Slowest settling time of a resistive CCD gate

A uniform gate line of total resistance R and total capacitance C, driven by ideal voltage sources, has the slowest time constant

   τ_one = 4RC/π²   (driven from one end),
   τ_two = RC/π²    (driven from both ends).   (1)

After a voltage step, a gate driven from both ends settles four times faster than the same gate driven from one. We derive this first by expanding the voltage in spatial modes and then, independently, from an energy balance and an inequality.

1. THE MODEL

Gate and drivers

We treat one gate of a charge-coupled device (CCD) as a straight strip of length L, width w and uniform sheet resistance R_s. The coordinate x runs along the strip from 0 to L, and the potential V(x,t) is taken to be constant over each cross-section. The resistance per unit length is r = R_s/w, and the end-to-end resistance is R = rL.

The capacitance C is spread evenly along the strip, with c = C/L per unit length. It is the sum of the capacitances to the substrate and to the neighbouring gates, all of which are held at fixed potentials, and it does not depend on voltage. The model has no inductance and no leakage through the dielectric.

From t = 0 onward, each driven end is held at the voltage V₀ by a source of zero internal resistance. An undriven end is open and carries no current. By a step we mean that the whole gate is at V = 0 before t = 0.

Equation of the line

Let I(x,t) be the current in the strip, counted positive toward increasing x. By Ohm's law the potential drops by rI dx along a piece of length dx. By charge conservation, the current entering that piece minus the current leaving it charges the capacitance c dx. Hence

   ∂V/∂x = −rI,   c ∂V/∂t = −∂I/∂x.   (2)

Differentiating the first equation with respect to x and inserting the second gives a diffusion equation,

   rc ∂V/∂t = ∂²V/∂x².   (3)

We use the scaled position ξ = x/L, the scaled time θ = t/(RC) and the fractional error u = (V₀ − V)/V₀, which is zero on a fully settled gate. A prime denotes a derivative with respect to ξ, and integrals over ξ run from 0 to 1. Since rcL² = RC, equation (3) becomes

   ∂u/∂θ = u″,   (4)

and the current is I = (V₀/R)u′. The error vanishes at a driven end and its slope vanishes at an open end, so the boundary conditions are

   one end:    u = 0 at ξ = 0,   u′ = 0 at ξ = 1,   (5a)
   both ends:  u = 0 at ξ = 0,   u = 0 at ξ = 1.   (5b)

For a step, the starting profile is u = 1 throughout the interior. We also admit any other square-integrable starting profile. We consider solutions for which u, u′, u″ and ∂u/∂θ are continuous on 0 ≤ ξ ≤ 1 when θ > 0, and which approach the starting profile in mean square as θ → 0.

Meaning of the slowest time constant

We measure the distance from the settled state by the root-mean-square (rms) error

   u_rms = (∫u² dξ)^(1/2).   (6)

The slowest time constant τ is defined as the smallest positive time for which

   u_rms(t) ≤ u_rms(0) exp(−t/τ)   (7)

holds for every starting profile and all t ≥ 0. A derivation of τ therefore has two tasks: to prove (7), and to show that it fails for any smaller value.

The example gate

Our example is a model polysilicon gate with the given values L = 2 cm, w = 5 µm, R_s = 30 Ω per square and C = 40 pF. It is L/w = 4000 squares long, so R = R_s L/w = 1.20 × 10⁵ Ω and RC = 4.80 µs.

2. FIRST DERIVATION: EXPANSION IN MODES

Step 1. Find the profiles that decay without changing shape

Insert u = X(ξ)T(θ) into (4) and divide by XT. One side then depends on θ and the other on ξ, so both equal a constant, which we call −λ:

   dT/dθ = −λT,   X″ = −λX.

Both drive schemes require X(0) = 0. For λ < 0 this leaves X proportional to sinh(√(−λ) ξ), and for λ = 0 it leaves X proportional to ξ. Neither function has a zero value or a zero slope at ξ = 1, so neither can meet (5a) or (5b). For λ = k² with k > 0, the solution is

   X = sin kξ,   T = exp(−k²θ).

The condition at ξ = 1 selects k. An open end needs cos k = 0, and a driven end needs sin k = 0. With n = 1, 2, 3, … the allowed values are

   one end:    kₙ = (2n − 1)π/2,
   both ends:  kₙ = nπ.   (8)

Because θ = t/(RC), mode n decays in real time with the time constant RC/kₙ². The lowest mode fits a quarter of a wavelength into the gate with one driver, and half a wavelength with two.

Step 2. Show that the modes describe every solution

Within either family in (8), the sum and the difference of any two values of k are whole multiples of π. Writing a product of sines as half a difference of cosines and integrating gives

   ∫sin(kₘξ) sin(kₙξ) dξ = 1/2 for m = n, and 0 for m ≠ n.   (9)

By Fourier's theorem, the functions sin nπξ are complete for square-integrable functions on 0 ≤ ξ ≤ 1. This covers the drive from both ends. For the drive from one end, extend the profile to 0 ≤ ξ ≤ 2 by reflecting it about ξ = 1. On that interval the functions sin(mπξ/2) are complete. Those with even m change sign under the reflection and so have zero coefficients, and those with odd m are the first family in (8).

At each instant we can therefore write u as a sum of the functions sin kₙξ, with coefficients

   bₙ(θ) = 2∫u sin(kₙξ) dξ.

Differentiate with respect to θ, use (4) and integrate by parts twice:

   dbₙ/dθ = 2[u′ sin kₙξ − kₙu cos kₙξ]₀¹ − kₙ²bₙ.

The bracket vanishes at ξ = 0, where u and the sine are zero. At an open end it vanishes because u′ = 0 and cos kₙ = 0, and at a second driven end because u = 0 and sin kₙ = 0. Each coefficient thus decays exponentially from its starting value aₙ = bₙ(0), and

   u(ξ,θ) = Σₙ aₙ sin(kₙξ) exp(−kₙ²θ).   (10)

Step 3. Read off the slowest time constant

Parseval's theorem with the normalisation (9) gives

   u_rms² = (1/2) Σₙ aₙ² exp(−2kₙ²θ) ≤ u_rms(0)² exp(−2k₁²θ),   (11)

since no kₙ is smaller than k₁. This proves (7) with τ = RC/k₁². If the starting profile is the lowest mode alone, (11) is an equality, so no smaller τ will do. Inserting k₁ = π/2 and k₁ = π gives

   τ_one = 4RC/π²,   τ_two = RC/π²,

which is (1). For the example gate, τ_one = 1.95 µs and τ_two = 0.486 µs.

Step 4. Work out the response to a step

For the starting profile u = 1 the coefficients are

   aₙ = 2∫sin(kₙξ) dξ = 2(1 − cos kₙ)/kₙ.

With one driver this is 4/((2n − 1)π). With two drivers it is 4/(nπ) for odd n and zero for even n. In both cases a₁ = 4/π, so a step does excite the slowest mode. With sums over m = 1, 3, 5, … the two responses are

   u_one(ξ,t) = (4/π) Σₘ (1/m) sin(mπξ/2) exp(−m²t/τ_one),   (12a)
   u_two(ξ,t) = (4/π) Σₘ (1/m) sin(mπξ) exp(−m²t/τ_two).   (12b)

The second is symmetric about ξ = 1/2. Comparing the series term by term shows that

   u_two(ξ,t) = u_one(2ξ, 4t)   for 0 ≤ ξ ≤ 1/2.   (13)

The factor of four therefore applies to the whole step response: the largest error on the gate reaches any chosen tolerance in a quarter of the time. By the symmetry, no current crosses the midpoint of a gate driven from both ends. Each half is then a line driven from one end, with resistance R/2 and capacitance C/2, and the product of these is RC/4.

Step 5. Convert the time constant into a settling time

The point farthest from a driver is ξ = 1 in (12a) and ξ = 1/2 in (12b). At that point both series reduce to the same function of z = t/τ, with τ the time constant of the scheme in use:

   F(z) = (4/π)[exp(−z) − (1/3)exp(−9z) + (1/5)exp(−25z) − …].   (14)

For z > 0 the terms alternate in sign and decrease in size. F thus lies below its first term, by a fraction of that term smaller than exp(−8z)/3. Setting the first term equal to a tolerance ε < 1 gives a time after which the error at the farthest point stays below ε:

   t_ε = τ ln(4/(πε)).   (15)

At that time F falls short of ε by a fraction smaller than (πε/4)⁸/3, which is 4.8 × 10⁻¹⁰ for ε = 0.1 and decreases with ε. For the example gate, (15) gives:

   ε = 0.1:  4.95 µs from one end, 1.24 µs from both ends
   ε = 0.01:  9.43 µs from one end, 2.36 µs from both ends
   ε = 0.001:  13.9 µs from one end, 3.48 µs from both ends

3. SECOND DERIVATION: ENERGY BALANCE AND AN INEQUALITY

This route starts again from (4) and (5) and takes no result from Section 2.

Step 1. Write the energy balance

Define two integrals of the error profile,

   N = ∫u² dξ = u_rms²,   D = ∫(u′)² dξ.   (16)

Differentiate N, use (4) and integrate by parts once:

   dN/dθ = 2∫u u″ dξ = 2[u u′]₀¹ − 2D.

At each end either u or u′ is zero, so for both drive schemes

   dN/dθ = −2D.   (17)

The quantity E = CV₀²N/2 is the energy that the distributed capacitance would store if it were charged to the error voltage V₀ − V. The Joule power in the strip is ∫rI² dx = V₀²D/R, with the integral taken over the length of the gate. Equation (17) says that E falls at a rate equal to this power.

By (17), the instantaneous decay rate of u_rms in scaled time is the quotient Q = D/N. The slowest decay belongs to the profile that dissipates least for a given E, so we look for the minimum of Q among nonzero profiles that obey (5).

Step 2. Complete a square

For any differentiable function g(ξ), expanding the square and using (gu²)′ = g′u² + 2guu′ gives

   (u′ − gu)² = (u′)² + (g′ + g²)u² − (gu²)′.   (18)

We choose g so that the coefficient of u² is a negative constant:

   g′ + g² = −κ²,   κ > 0.   (19)

This equation separates as dg/(g² + κ²) = −dξ, and its solutions are g = κ cot(κξ + δ) with a constant δ. We take δ = 0, which places a pole of g at the driven end ξ = 0. We also require κ ≤ π, so that there is no pole inside the gate.

Since u is continuously differentiable and vanishes at ξ = 0, its size near that end is at most a constant times ξ, while ξg tends to 1. The product gu therefore stays bounded, and gu² tends to zero. Integrating (18) along the gate now gives

   D − κ²N = ∫(u′ − gu)² dξ + B,   (20)

where B is the limit of gu² as ξ → 1. The integral on the right cannot be negative. Every κ ≤ π for which B is not negative thus yields a bound Q ≥ κ².

Step 3. Take the largest κ that the far end allows

With one driver, u(1) is unconstrained and B = κ cot κ · u(1)². The cotangent is positive for 0 < κ < π/2, zero at π/2 and negative between π/2 and π. The largest permitted choice is κ = π/2, and it makes B = 0.

With two drivers, u(1) = 0, so B = 0 for every κ < π. At κ = π the function g has a second pole, at ξ = 1. Because u vanishes there too, the argument used at ξ = 0 applies again and B is still zero. We have obtained

   D ≥ κ²N,   with κ = π/2 (one end) or κ = π (both ends).   (21)

From here on κ stands for these two values. Equality in (21) requires the square in (20) to vanish, that is, u′ = κ cot(κξ) u. This first-order equation integrates to u = A sin κξ with a constant A. The profile satisfies (5a) for κ = π/2 and (5b) for κ = π, so κ² is the minimum of Q.

Step 4. Turn the inequality into a decay law

Combining (17) and (21) gives dN/dθ ≤ −2κ²N. The product N exp(2κ²θ) then has a derivative that is nowhere positive, so it cannot exceed its starting value. Taking the square root,

   u_rms(t) ≤ u_rms(0) exp(−κ²t/(RC)).   (22)

This proves (7) with τ = RC/κ².

To show that no smaller τ works, start from the minimising profile sin κξ. Substitution shows that sin(κξ) exp(−κ²θ) solves (4) and (5). It is the unique solution with that start, because the difference of two such solutions begins with N = 0 and keeps N = 0 by (22). For this solution (22) is an equality. Hence τ = RC/κ², and the two values of κ give

   τ_one = 4RC/π²,   τ_two = RC/π²,

which is (1) again.

Since τ is RC divided by the minimum of Q, any trial profile that obeys (5) gives a lower bound RC/Q on τ. With one driver, the parabola u = ξ(2 − ξ) has D = 4/3 and N = 8/15, so τ_one ≥ 2RC/5. With two drivers, u = ξ(1 − ξ) has D = 1/3 and N = 1/30, so τ_two ≥ RC/10. Both bounds lie 1.3 per cent below the values in (1).

Step 5. Show that a step decays at this rate

Equation (22) limits the error after a step from above. For a limit from below, weight the error with the minimising profile:

   M = ∫u sin κξ dξ.

Using (4) and integrating by parts twice gives

   dM/dθ = [u′ sin κξ − κu cos κξ]₀¹ − κ²M.

Both u and sin κξ obey the conditions (5), so the bracket is zero and M = M(0) exp(−t/τ). For a step, M(0) = (1 − cos κ)/κ, which equals 2/π for both values of κ.

The integral of sin²κξ over the gate is 1/2, so the Cauchy–Schwarz inequality gives M² ≤ N/2, or u_rms ≥ √2 M. Together with (22) and u_rms(0) = 1, this yields

   (2√2/π) exp(−t/τ) ≤ u_rms(t) ≤ exp(−t/τ).   (23)

The prefactor on the left is 0.900. The rms error after a step is thus confined between two exponentials with the same time constant. It reaches a tolerance ε at a time between τ ln(2√2/(πε)) and τ ln(1/ε). For the example gate and ε = 0.01, that time lies between 8.75 and 8.96 µs with one driver, and between 2.19 and 2.24 µs with two. These times refer to the rms error of the whole gate, whereas (15) refers to the error at its farthest point.

4. WHAT EACH ROUTE ASSUMES

Premises common to both

Both routes rest on the line equations (2): one potential per cross-section, ohmic conduction, local capacitance, no inductance and no leakage. Their agreement confirms the passage from these premises to (1) and does not test the premises themselves. Because the conductors facing the gate are held at fixed potentials, (1) describes one gate switching while its neighbours are held. The settling quantity is the gate voltage; the motion of signal charge beneath the gate is not part of the model.

Both routes also take the driven ends to be at the same final voltage. If the two drivers switch at different moments, the profile left at the later moment serves as a new starting profile, and (7) holds from then on with τ_two. The relation (13) between the two step responses needs simultaneous switching.

Finally, both routes use drivers of zero resistance, and the factor of four depends on this. Give each driver a resistance R_d and write ρ = R_d/R. The error voltage at a driven end is now the drop across R_d, so the conditions at driven ends become

   u = ρu′ at ξ = 0,   u = −ρu′ at ξ = 1.   (24)

An open end keeps u′ = 0. The Sturm–Liouville theorem supplies a complete set of modes for these conditions. Multiplying X″ = −λX by X and integrating gives λ∫X² dξ = ∫(X′)² dξ + ρX′(0)² + ρX′(1)², so again λ = k² is positive.

With one driver the modes are cos k(1 − ξ), and (24) requires k tan k = 1/ρ. With two drivers the modes are even or odd about the midpoint. The even ones, cos k(ξ − 1/2), require k tan(k/2) = 1/ρ, which has a root below π. The odd ones, sin k(1/2 − ξ), require sin(k/2) + ρk cos(k/2) = 0, which has no root in 0 < k ≤ π. The slowest mode is therefore even. With p and q denoting roots between 0 and π/2,

   τ_one = RC/p²,     p tan p = 1/ρ,
   τ_two = RC/(4q²),  q tan q = 1/(2ρ).   (25)

The function y tan y increases on this interval, so q < p and the ratio τ_one/τ_two = 4q²/p² is below 4. Dividing the two root conditions shows that the same ratio equals 2[(tan p)/p]/[(tan q)/q]. This exceeds 2, because (tan y)/y also increases. For any finite R_d > 0, the gain from the second driver thus lies between 2 and 4.

The driver resistance R_d decides where in this range the gain falls, as the plot of τ_one/τ_two from (25) shows for the example gate, with R = 1.20 × 10⁵ Ω held fixed. The ratio stays close to 4 while R_d is a very small fraction of R. It falls steadily as R_d grows, has covered most of the way to 2 by R_d = R, and approaches 2 when the drivers' resistance dominates.

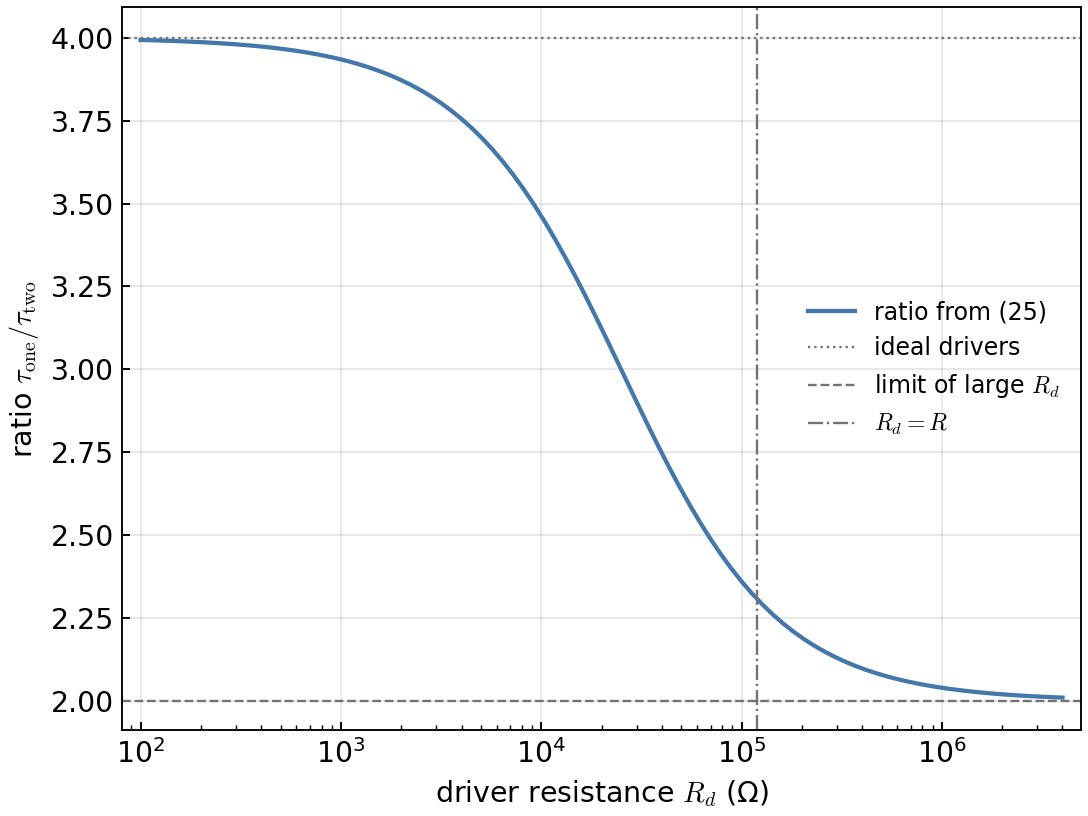

With an assumed driver resistance R_d = 1000 Ω, the model gate has τ_one = 1.98 µs and τ_two = 0.503 µs, a ratio of 3.93.

What the mode expansion assumes

The first route adds solutions together, so it needs a linear equation: the capacitance must not depend on voltage. Separating the variables uses r and c that are constant in time, and obtaining sines with the values (8) uses r and c that are constant along the gate. The route also relies on Fourier's completeness theorem, which is what rules out a slower decay missing from the list (8).

From these premises it delivers every time constant of the line and the voltage at each position and time. The scaling relation (13) and the settling time (15) at the farthest point come from this route.

What the energy route assumes

The second route needs a solution smooth enough for the integrations by parts, and end conditions that remove the boundary terms. It uses no series and no completeness theorem. In return it controls integrals of the error, as in (23), and does not give the step waveform at a chosen point.

Linearity and uniformity enter this route through (4), which is used in Steps 1, 4 and 5. A weaker upper bound than (22) holds without them, because (21) is a property of the profile and its end values. To see this, keep the ideal drivers, let r(x) be positive and at most r_max, and let the differential capacitance per unit length, c(x,V), lie between positive constants c_min and c_max. Assume that a smooth solution exists. By (2), the error voltage v = V₀ − V obeys

   c ∂v/∂t = ∂/∂x [(1/r) ∂v/∂x].   (26)

Generalise the energy to

   E = ∫ [ ∫₀ᵛ c(x, V₀ − y) y dy ] dx,

where integrals over x run from 0 to L. For either sign of v, this energy lies between (c_min/2)∫v² dx and (c_max/2)∫v² dx. Differentiate E, insert (26), integrate by parts and apply (21):

   dE/dt = ∫c v (∂v/∂t) dx
         = −∫(1/r)(∂v/∂x)² dx
         ≤ −[κ²/(r_max L²)] ∫v² dx
         ≤ −[2κ²/(r_max c_max L²)] E.

Integrating in time and using the two limits on E once more gives

   u_rms(t) ≤ √(c_max/c_min) u_rms(0) exp(−t/τ_max),
   τ_max = r_max c_max L²/κ².   (27)

For the model gate, keep r uniform and let c vary between c_min L = 40 pF and an assumed c_max L = 50 pF. The prefactor in (27) is then 1.12, and τ_max is 2.43 µs with one driver and 0.608 µs with two. In this wider model the factor of four relates the two upper bounds. When r and c are constant, (27) reduces to (22) and the bounds become the time constants (1).